# Saturation of etch depth with deposited film thickness

## Problem

A cycle of directional atomic layer etching of SiO₂ has two steps. A fluorocarbon film of thickness $d_0$ is first deposited on the oxide. Ions then thin the film, and the oxide below it etches until the film is gone. Find the oxide depth $D$ removed per cycle as a function of $d_0$.

(a) Find the film thickness and the oxide etch rate during the ion step.

(b) Derive $D(d_0)$, and confirm it by a second route that does not use time as the variable.

(c) Derive the linear law for thin films, with a bound on its error.

(d) Derive the upper bound for thick films, and the thickness that reaches a chosen fraction of it.

(e) Show what happens if the ion step stops before the film is gone, in one cycle and in many.

(f) A fixed total amount of film may be spent in one cycle or divided among $N$ cycles. Compare the total depths.

(g) Show how two depth readings determine the parameters of the law.

(h) Evaluate the depth for a film of 0.2 nm on SiO₂ in the linear regime.

## Premises and conventions

1. The oxide surface is flat and the film is laterally uniform. Thicknesses and depths are averages over the area and are treated as continuous variables, so a depth smaller than one atomic layer is a meaningful average.
2. The film thickness $d(t)$ is measured from the momentary oxide surface to the top of the film. The depth $D$ is counted positive into the oxide, from its position at the start of the cycle.
3. The ion step starts at $t=0$ with $d(0)=d_0>0$. No film is deposited during this step.
4. While film is present, its thickness decreases at the constant speed $v>0$. This speed is the net one: it includes the film material consumed by the reaction with the oxide.
5. While film is present, the oxide surface recedes at the rate
$$r(d)=r_0\,e^{-d/L},\qquad d>0,$$
with constants $r_0>0$ and $L>0$. The length $L$ is the film thickness over which the rate falls by a factor $e$. The constant $r_0$ is the limit of the rate as the film becomes vanishingly thin.
6. When the film is gone, the oxide rate is zero. Bare oxide is neither sputtered by the ions nor etched by leftover reactants.
7. Except in part (e), the ion step lasts long enough to remove the film, and each cycle starts from a bare oxide surface.

Premises 5 and 6 together make the rate jump from $r_0$ to zero at the moment the film disappears. A jump at a single instant adds nothing to the time integral of the rate, so the depth is well defined.

## Solution

### (a) Film thickness and oxide rate

Premise 4 is the differential equation

$$\frac{\mathrm{d}d}{\mathrm{d}t}=-v .$$

Integration from $0$ to $t$, with $d(0)=d_0$, gives

$$d(t)=d_0-vt,\qquad 0\le t\le T,\qquad T=\frac{d_0}{v}.$$

The time $T$ follows from setting $d(T)=0$. For $t>T$ the thickness remains zero, because no film is deposited in this step.

Inserting $d(t)$ into the rate law gives, for $0\le t<T$,

$$r(t)=r_0\,e^{-(d_0-vt)/L}=r_0\,e^{-d_0/L}\,e^{vt/L}.$$

The rate starts at $r_0e^{-d_0/L}$ and grows exponentially in time, with time constant $L/v$. It approaches $r_0$ as $t$ approaches $T$, and is zero afterwards.

### (b) Depth per cycle

**First route: integration over time.** The depth reached at a time $t\le T$ is the integral of the rate:

$$D(t)=\int_0^t r_0\,e^{-d_0/L}\,e^{vs/L}\,\mathrm{d}s .$$

The factor $r_0e^{-d_0/L}$ does not depend on $s$. An antiderivative of $e^{vs/L}$ is $(L/v)\,e^{vs/L}$, so

$$D(t)=\frac{r_0L}{v}\,e^{-d_0/L}\left(e^{vt/L}-1\right).$$

At $t=T$ the exponent $vT/L$ equals $d_0/L$. The product of the two exponentials is then 1, and

$$\boxed{D(d_0)=\frac{r_0L}{v}\left(1-e^{-d_0/L}\right)}$$

By premise 6 the depth does not change after $T$. A longer ion step therefore gives the same depth: the cycle saturates in ion time.

**Second route: integration over thickness.** While film is present, the thickness falls strictly with time, so it can serve as the variable. Dividing the oxide rate by the thinning rate gives

$$\frac{\mathrm{d}D}{\mathrm{d}d}=\frac{r(d)}{-v}=-\frac{r_0}{v}\,e^{-d/L}.$$

During the step $d$ runs from $d_0$ down to $0$. Exchanging the limits absorbs the minus sign:

$$D(d_0)=\frac{r_0}{v}\int_0^{d_0}e^{-y/L}\,\mathrm{d}y=\frac{r_0L}{v}\left(1-e^{-d_0/L}\right).$$

This agrees with the first route.

**Dimensions.** The ratio $r_0/v$ is a pure number and $L$ is a length, so $D$ is a length. The exponent is a ratio of two lengths.

**Dependence on the speed of the process.** Only the ratio $r_0/v$ enters the thickness integral. If $r_0$ and $v$ are both multiplied by the same factor $\kappa>0$, the depth is unchanged and the time $T$ is divided by $\kappa$. The depth is also unchanged for a factor $\kappa(t)>0$ that varies during the step, provided the step still removes the film: the factor cancels in $\mathrm{d}D/\mathrm{d}d$ at each moment.

**Shape of the curve.** Differentiation with respect to the deposited thickness gives

$$\frac{\mathrm{d}D}{\mathrm{d}d_0}=\frac{r_0}{v}\,e^{-d_0/L}>0,\qquad
\frac{\mathrm{d}^2D}{\mathrm{d}d_0^2}=-\frac{r_0}{vL}\,e^{-d_0/L}<0 .$$

The depth rises with film thickness, with a decreasing slope. The slope equals $r(d_0)/v$, which has a direct meaning. An extra layer of thickness $\delta$ on top of the film prolongs the step by $\delta/v$. To first order in $\delta$, the oxide etches at the rate $r(d_0)$ during this extra time. The added depth is therefore $r(d_0)\,\delta/v$.

### (c) Thin films: the linear law

Set $x=d_0/L$. The result becomes

$$D=\frac{r_0L}{v}\left(1-e^{-x}\right).$$

Two inequalities for $x>0$ give the linear law together with its error.

*Upper inequality.* For $s>0$, $e^{-s}<1$. Integration from $0$ to $x$ gives

$$1-e^{-x}<x .$$

*Lower inequality.* The upper inequality, written for $s$, says $e^{-s}>1-s$. Integration from $0$ to $x$ gives

$$1-e^{-x}>x-\frac{x^2}{2}.$$

Multiplying both by $r_0L/v$, and using $Lx=d_0$, gives

$$\frac{r_0d_0}{v}\left(1-\frac{d_0}{2L}\right)<D<\frac{r_0d_0}{v}.$$

Define the linear estimate

$$D_{\mathrm{lin}}=\frac{r_0}{v}\,d_0 .$$

Its relative excess, measured as a fraction of the estimate itself, satisfies

$$0<1-\frac{D}{D_{\mathrm{lin}}}<\frac{d_0}{2L}.$$

As $d_0/L\to0$, both bounds tend to zero, so $D/D_{\mathrm{lin}}\to1$. This proves the linear law. For a chosen tolerance $\varepsilon>0$, the condition

$$d_0\le 2\varepsilon L$$

is sufficient to keep the relative excess below $\varepsilon$. This condition defines the linear regime in part (h).

The linear estimate has a simple interpretation: it equals $r_0T$, the depth obtained if the oxide etched at its thin-film rate $r_0$ for the whole lifetime of the film.

### (d) Thick films: the upper bound

Since $e^{-d_0/L}>0$, each finite thickness gives

$$D(d_0)<D_{\mathrm{sat}},\qquad D_{\mathrm{sat}}=\frac{r_0L}{v}.$$

The distance to the bound is

$$D_{\mathrm{sat}}-D(d_0)=D_{\mathrm{sat}}\,e^{-d_0/L},$$

which tends to zero as $d_0\to\infty$. Hence $D_{\mathrm{sat}}$ is the least upper bound, and no finite film reaches it.

To reach a fraction $f$ of the bound, with $0<f<1$, set $1-e^{-d_f/L}=f$. Taking the logarithm gives

$$d_f=L\ln\frac{1}{1-f}.$$

The linear law and the plateau meet where $r_0d_0/v=r_0L/v$, that is at $d_0=L$. The length $L$ therefore marks the crossover between the two limits.

**Why a thick film gives no proportional gain.** Divide the deposited film, in thought, at a height $a<d_0$ above the oxide. While the thickness falls from $d_0$ to $a$, the depth gained is

$$D(d_0)-D(a)=D_{\mathrm{sat}}\left(e^{-a/L}-e^{-d_0/L}\right)<D_{\mathrm{sat}}\,e^{-a/L}.$$

However thick the upper part is, its contribution stays below $D_{\mathrm{sat}}e^{-a/L}$. Its removal takes the time $(d_0-a)/v$, which grows without bound as $d_0$ increases. Thickness beyond a few multiples of $L$ thus costs ion time in proportion, while the depth it adds is bounded by an exponentially small amount.

### (e) An ion step that stops too early

**One cycle.** Let the ion step last $t_i<T$. The film left over has the thickness

$$\delta=d_0-vt_i>0 .$$

The thickness has run from $d_0$ to $\delta$, so the thickness integral gives

$$D_1=D(d_0)-D(\delta)=\frac{r_0L}{v}\left(e^{-\delta/L}-e^{-d_0/L}\right).$$

The missing depth is $D(\delta)$, the depth that a fresh film of thickness $\delta$ would produce. It belongs to the end of the step, where the oxide rate is highest.

**Many cycles.** Add the premise that each deposition adds $d_0$ on top of whatever film is left, and that each ion step removes $vt_i=d_0-\delta$ with $0<\delta<d_0$. The film then grows by $\delta$ per cycle. Cycle $n$ starts with the thickness $d_0+(n-1)\delta$ and ends with $n\delta$. Its depth is

$$D_n=\frac{r_0L}{v}\left(e^{-n\delta/L}-e^{-[d_0+(n-1)\delta]/L}\right)=D_1\,e^{-(n-1)\delta/L}.$$

The second form follows by taking the common factor $e^{-(n-1)\delta/L}$ out of the bracket. The depths form a geometric sequence with ratio $e^{-\delta/L}<1$, so their sum over infinitely many cycles is finite:

$$\sum_{n=1}^{\infty}D_n=\frac{D_1}{1-e^{-\delta/L}}
=\frac{r_0L}{v}\,\frac{e^{-\delta/L}-e^{-d_0/L}}{1-e^{-\delta/L}}.$$

The depth per cycle tends to zero as the film grows. Under these premises, a constant depth per cycle with repeated deposition requires $t_i\ge d_0/v$.

### (f) One thick film or several thin ones

Let the total deposited thickness $H$ be divided equally among $N$ cycles, each of which removes its film completely. Each cycle gives $D(H/N)$, so the total depth is

$$D_{\mathrm{tot}}(N)=\frac{r_0L}{v}\,N\left(1-e^{-H/(NL)}\right).$$

To see how this depends on $N$, define for $x>0$

$$g(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xu}\,\mathrm{d}u .$$

The integral form follows from the antiderivative $-e^{-xu}/x$. For each $u$ in $0<u\le1$, the integrand decreases as $x$ increases, so $g$ is strictly decreasing. With $x=H/(NL)$, the total depth is

$$D_{\mathrm{tot}}(N)=\frac{r_0H}{v}\,g\!\left(\frac{H}{NL}\right).$$

A larger $N$ gives a smaller argument and hence a larger depth. Since $g(x)\to1$ as $x\to0$, the total tends to

$$\lim_{N\to\infty}D_{\mathrm{tot}}(N)=\frac{r_0H}{v}.$$

The total ion time needed to remove the film is $N\cdot H/(Nv)=H/v$ in each case. Thin films therefore give more oxide depth for the same amount of film and the same time of ion exposure with film present. The price is a larger number of cycles, with less depth in each.

### (g) Parameters from two depth readings

Let two cycles use films of thickness $d_0$ and $2d_0$, with the same $r_0$, $v$ and $L$. Write $D_a=D(d_0)$ and $D_b=D(2d_0)$. The factorisation

$$1-e^{-2d_0/L}=\left(1-e^{-d_0/L}\right)\left(1+e^{-d_0/L}\right)$$

gives the ratio

$$\rho=\frac{D_b}{D_a}=1+e^{-d_0/L},\qquad 1<\rho<2 .$$

Solving for $L$,

$$L=-\frac{d_0}{\ln(\rho-1)} .$$

Because $1-e^{-d_0/L}=2-\rho$, the law for $D_a$ then yields

$$\frac{r_0}{v}=\frac{D_a}{L\,(2-\rho)} .$$

The two readings fix $L$ and the ratio $r_0/v$. They do not fix $r_0$ and $v$ separately, since a common factor in both leaves each depth unchanged. The duration $T=d_0/v$ supplies the missing value of $v$.

A ratio near 2 belongs to the linear regime, and a ratio near 1 to the plateau. In the linear regime $2-\rho$ is small, so a given error in $\rho$ has a large relative effect on $2-\rho$.

### (h) Numerical illustration: a thin film on SiO₂

The deposited film has the thickness $d_0=$ 0.2 nm. The other parameters are assumed values of a model system:

- decay length $L=$ 2 nm (assumed);
- thin-film oxide rate $r_0=$ 0.01 nm/s (assumed);
- film thinning speed $v=$ 0.02 nm/s (assumed).

**Regime.** The ratio $d_0/L$ is 0.100. For a chosen tolerance $\varepsilon=$ 0.1, the sufficient condition of part (c) allows films up to $2\varepsilon L=$ 0.400 nm. The film is thinner than this, so it lies in the linear regime.

**Duration.** The film lasts $T=d_0/v=$ 10 s. The ion step must be at least this long.

**Depth.** The linear law and the full law give

| Quantity | Value in nm |
|---|---|
| Linear estimate $r_0d_0/v$ | 0.100 |
| Full law $D(d_0)$ | 0.0952 |
| Upper bound $r_0L/v$ | 1 |

The relative excess of the linear estimate is $1-D/D_{\mathrm{lin}}=$ 0.0484. It lies below the derived bound $d_0/(2L)=$ 0.0500.

**Check by the rates.** The oxide rate rises from 0.00905 nm/s at the start towards 0.01 nm/s at the end of the film. The mean rate $D/T$ is 0.00952 nm/s and lies between these two values, as it must for a rising rate.

**Effect of a thicker film.** Doubling the film thickness multiplies the depth by 1.90, slightly less than 2. To reach the fraction 0.95 of the upper bound, the film would have to be 5.99 nm thick.

The crossover from the linear law to the plateau, derived in part (d), is plotted here as depth per cycle against film thickness, with $L=$ 2 nm, $r_0=$ 0.01 nm/s and $v=$ 0.02 nm/s held fixed. The full law follows the linear estimate for thin films and approaches the upper bound for thick ones. It lies farthest below the two limits where they meet, at $d_0=L$, and reaches the fraction 0.95 of the bound only at $d_f$.

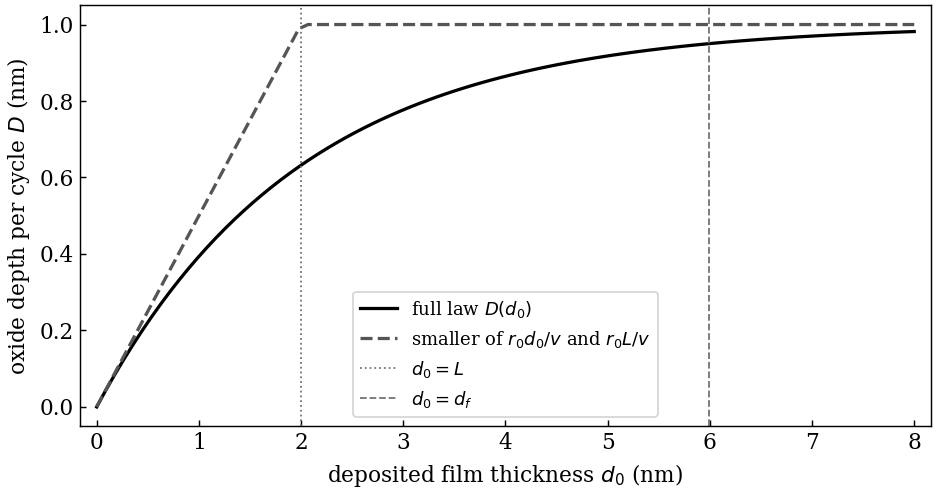

For this model system, the film of 0.2 nm removes an area-averaged SiO₂ depth of **0.0952 nm per cycle**.